\section*{Uniformity in strain compensation by oxygen and carbon in silicon}

\subsection*{Statement}

Let $[\mathrm{O_i}]$ and $[\mathrm{C_s}]$ be the numbers of interstitial oxygen and substitutional carbon atoms per unit volume. Strain is measured from the impurity-free silicon lattice at the same temperature, and expansion is positive. For dilute impurities the stress-free strain is
\begin{equation}
f=\beta_{\mathrm O}[\mathrm{O_i}]+\beta_{\mathrm C}[\mathrm{C_s}],\qquad \beta_{\mathrm O}>0,\quad \beta_{\mathrm C}<0 .
\label{eq:f}
\end{equation}
In a free crystal of uniform composition $\Delta a/a=f$, and the strain vanishes at
\begin{equation}
\frac{[\mathrm{C_s}]}{[\mathrm{O_i}]}=\rho\equiv\frac{\beta_{\mathrm O}}{|\beta_{\mathrm C}|}.
\label{eq:rho}
\end{equation}

The assumption examined here is uniform composition. When it is dropped, the volume average of the strain still equals the volume average of $f$, so that (\ref{eq:rho}) holds for the average concentrations. The local lattice parameter, however, need no longer equal $f$.

Consider a wide slab with free (001) faces at $z=\pm t/2$ and a composition that depends on $z$ alone. Angle brackets denote the average over the thickness. Define
\begin{equation}
g(z)=f(z)-\langle f\rangle-\kappa z,\qquad \kappa=\frac{12}{t^2}\langle zf\rangle,\qquad R=\frac{2C_{12}}{C_{11}} .
\label{eq:g}
\end{equation}
Away from the rim, the local strains parallel and normal to the faces are
\begin{equation}
\varepsilon_\parallel=f-g,\qquad \varepsilon_\perp=f+Rg .
\label{eq:result}
\end{equation}
The corrections to the local law are thus $-g$ in the plane and $+Rg$ along the normal. They are of first order in the variation of composition.

The premises are linear elasticity with small strains, elastic constants independent of composition, and an isotropic stress-free strain. For oxygen the last premise means equal occupation of the four bond directions. The crystal is free of dislocations and carries no external load.

\subsection*{Where uniformity enters}

Stress is produced by the elastic part of the strain, $\varepsilon_{ij}-f\delta_{ij}$. If $f$ is uniform, the choice $\varepsilon_{ij}=f\delta_{ij}$ gives zero stress everywhere. It satisfies equilibrium and the free-surface conditions, and it derives from the continuous displacement $u_i=fx_i$. This is the step that turns (\ref{eq:f}) into a lattice parameter.

If $f$ varies, the same choice must still derive from a continuous displacement. The compatibility condition in the $xy$ plane is
\begin{equation}
\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}=2\,\partial_x\partial_y\varepsilon_{xy}.
\end{equation}
For $\varepsilon_{ij}=f\delta_{ij}$ it becomes $\partial_x^2f+\partial_y^2f=0$. The two cyclic counterparts then force each of the three second derivatives to vanish. The remaining compatibility conditions, such as
\begin{equation}
\partial_y\partial_z\varepsilon_{xx}=\partial_x\left(-\partial_x\varepsilon_{yz}+\partial_y\varepsilon_{xz}+\partial_z\varepsilon_{xy}\right),
\end{equation}
force the mixed derivatives to vanish as well. Hence the local law requires $f$ to be linear in position. Uniformity is a special case of this condition, and any curvature of the composition profile that appears in $f$ breaks the law locally.

\subsection*{Proof for the average strain}

Let $\sigma_{ij}$ be the stress in a free body of volume $V$ with outward surface normal $n_k$. Equilibrium, $\partial_k\sigma_{ik}=0$, and the divergence theorem give
\begin{equation}
\int_V\sigma_{ij}\,dV=\int_V\partial_k(\sigma_{ik}x_j)\,dV=\oint\sigma_{ik}n_kx_j\,dS=0,
\end{equation}
because the surface traction $\sigma_{ik}n_k$ is zero. The elastic constants are the same throughout the body, so the average stress is the stiffness tensor acting on the average elastic strain. A stable crystal has an invertible stiffness tensor. The average elastic strain is therefore zero, and the average of $\varepsilon_{ij}$ equals the average of $f\delta_{ij}$. The average strain vanishes when the average concentrations obey (\ref{eq:rho}), whatever their distribution.

\subsection*{Proof for the local strain}

For the slab, take the displacement
\begin{equation}
u_x=(e_0+\kappa z)x,\quad u_y=(e_0+\kappa z)y,\quad u_z=-\frac{\kappa}{2}(x^2+y^2)+\int_0^z\varepsilon_\perp(z')\,dz' .
\end{equation}
Its shear strains vanish, and its in-plane strain is $\varepsilon_\parallel=e_0+\kappa z$. The constants $e_0$ and $\kappa$ are still to be found. Write $g=f-\varepsilon_\parallel$ for the part of $f$ that the plane cannot follow.

The normal stress is zero at the faces and, by equilibrium, at every depth:
\begin{equation}
C_{11}(\varepsilon_\perp-f)+2C_{12}(\varepsilon_\parallel-f)=0 .
\end{equation}
With $\varepsilon_\parallel-f=-g$ this gives $\varepsilon_\perp=f+Rg$. The in-plane stress follows from the same elastic strains:
\begin{equation}
\sigma_\parallel=(C_{11}+C_{12})(-g)+C_{12}Rg=-Mg,\qquad
M=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}} .
\label{eq:stress}
\end{equation}

The rim is free, so the resultant force and bending moment per unit length must vanish:
\begin{equation}
\langle g\rangle=0,\qquad \langle zg\rangle=0 .
\end{equation}
Since $\langle z\rangle=0$ and $\langle z^2\rangle=t^2/12$, these conditions yield $e_0=\langle f\rangle$ and $\kappa=12\langle zf\rangle/t^2$, which proves (\ref{eq:g}) and (\ref{eq:result}). The tractions left on the rim have no resultant force or moment. By Saint-Venant's principle their effect decays over a distance of the order of $t$ from the rim.

Two consequences follow. A linear composition gradient gives $g=0$: it bends the lattice planes but causes neither stress nor a correction. Moreover, averaging $\varepsilon_\perp$ over the thickness returns $\langle f\rangle$, in agreement with the general theorem.

\subsection*{Striations}

Let growth striations lie parallel to the faces, with a whole number of periods $\Lambda$ in the thickness and a crest or trough at the midplane:
\begin{align}
[\mathrm{O_i}]&=\bar O\left[1+m_{\mathrm O}\cos(2\pi z/\Lambda)\right],\\
[\mathrm{C_s}]&=\bar C\left[1+s\,m_{\mathrm C}\cos(2\pi z/\Lambda)\right].
\end{align}
Here $\bar O$ and $\bar C$ are averages, and $m_{\mathrm O}$ and $m_{\mathrm C}$ are positive relative amplitudes. The sign is $s=+1$ for modulations in phase and $s=-1$ for modulations in opposite phase. The cosine has zero average over the slab, and its even symmetry makes $\kappa=0$. Therefore
\begin{equation}
g=\delta\cos(2\pi z/\Lambda),\qquad
\delta=\beta_{\mathrm O}\bar O m_{\mathrm O}+s\beta_{\mathrm C}\bar C m_{\mathrm C},
\end{equation}
\begin{equation}
\varepsilon_\parallel=\bar f,\qquad
\varepsilon_\perp=\bar f+(1+R)\,\delta\cos(2\pi z/\Lambda),
\label{eq:stri}
\end{equation}
with $\bar f=\beta_{\mathrm O}\bar O+\beta_{\mathrm C}\bar C$. Neither $t$ nor $\Lambda$ enters the amplitudes.

The local compensation condition changes too. The normal spacing is unstrained where $f=R\bar f/(1+R)$, that is, where the local concentrations satisfy
\begin{equation}
\frac{[\mathrm{C_s}]}{[\mathrm{O_i}]}=\rho-\frac{R}{1+R}\,\frac{\bar f}{|\beta_{\mathrm C}|[\mathrm{O_i}]} .
\label{eq:local}
\end{equation}
The second term is the correction to (\ref{eq:rho}) for a layer held by the rest of the crystal. It vanishes when the crystal is compensated on average.

\subsection*{Size in tail-end Czochralski silicon}

The average concentrations are $\bar O=$ 6 × 10¹⁷ cm$^{-3}$ and $\bar C=$ 5 × 10¹⁶ cm$^{-3}$. The strain coefficients are assumed to be $\beta_{\mathrm O}=$ 4.5 × 10⁻²⁴ cm$^3$ and $|\beta_{\mathrm C}|=$ 6.5 × 10⁻²⁴ cm$^3$. The relative amplitudes are assumed to be $m_{\mathrm O}=$ 0.05 and $m_{\mathrm C}=$ 0.2. The strains and stresses below are therefore results of this model.

The compiled elastic constants of silicon are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018). They give $R=$ 0.772 and $M=$ 180 GPa.

The average strain is $\bar f=$ 2.38 ppm, where 1 ppm is $10^{-6}$. Oxygen contributes 2.70 ppm and carbon −0.325 ppm. The compensation ratio is $\rho=$ 0.692, whereas the crystal has $\bar C/\bar O=$ 0.0833. Average compensation at the same oxygen content would need 4.15 × 10¹⁷ cm$^{-3}$ of carbon.

The amplitudes due to the striations are as follows, with 1 ppb equal to $10^{-9}$.

\begin{center}
\begin{tabular}{lcc}
\hline
Amplitude & In phase & Opposite phase\\
\hline
$\delta$, local law (ppb) & 70 & 200\\
$R\delta$, correction along normal (ppb) & 54.0 & 154\\
$(1+R)\delta$, normal spacing (ppb) & 124 & 354\\
$R\delta/\bar f$ (percent) & 2.28 & 6.50\\
$M\delta$, in-plane stress (kPa) & 12.6 & 36.0\\
\hline
\end{tabular}
\end{center}

The in-plane correction has amplitude $\delta$ and cancels the modulation that the local law predicts there. Along the normal, the correction enlarges the modulation by the factor $1+R=$ 1.77. Even in opposite phase $(1+R)\delta$ is smaller than $\bar f$, so the normal spacing remains expanded at every depth.

For a layer with oxygen content $\bar O$, equation (\ref{eq:local}) lowers the ratio at which the normal spacing is unstrained from 0.692 to 0.427. The shift, −0.265, arises because the surrounding crystal is expanded and stretches the layer in its plane, which contracts it along the normal.

Now raise the average carbon content to $\rho\bar O$ and keep the relative amplitudes. The average strain becomes zero, but the amplitude of the normal strain is
\begin{equation}
(1+R)\,\beta_{\mathrm O}\bar O\,|m_{\mathrm O}-s\,m_{\mathrm C}| .
\end{equation}
For modulations in phase this is 718 ppb. In this striated slab, compensation at every depth requires both $\bar C/\bar O=\rho$ and equal relative modulations in phase.

The average carbon content $\bar C$ is varied in the figure, which shows the average strain and the amplitude $(1+R)|\delta|$ of the normal strain at fixed $\bar O=$ 6 × 10¹⁷ cm$^{-3}$, $m_{\mathrm O}=$ 0.05 and $m_{\mathrm C}=$ 0.2. For modulations in phase the amplitude vanishes at $\bar C=$ 1.04 × 10¹⁷ cm$^{-3}$, where the crystal is still expanded on average. At $\bar C=\rho\bar O$ the average strain is zero, but both amplitudes are finite.

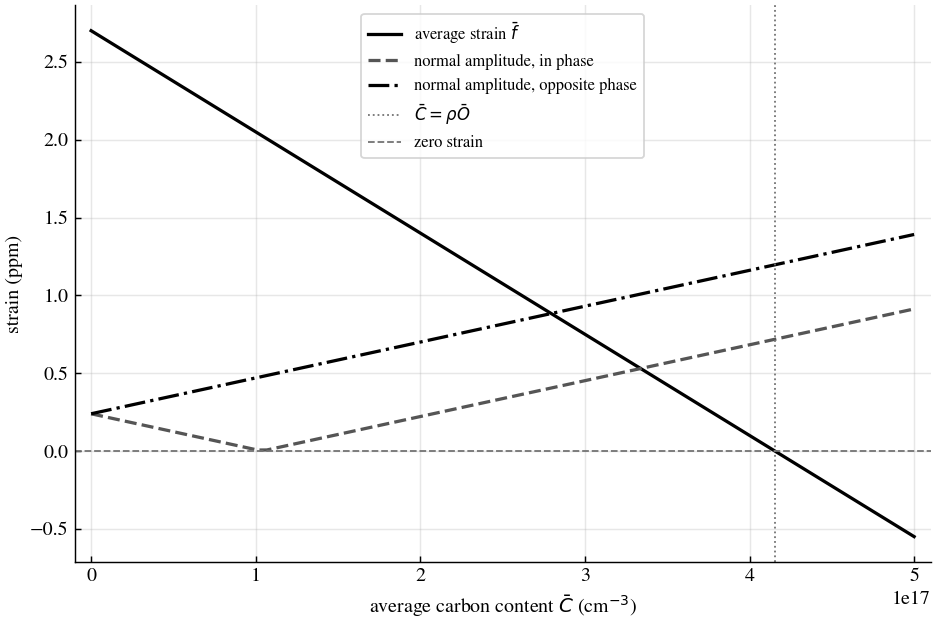

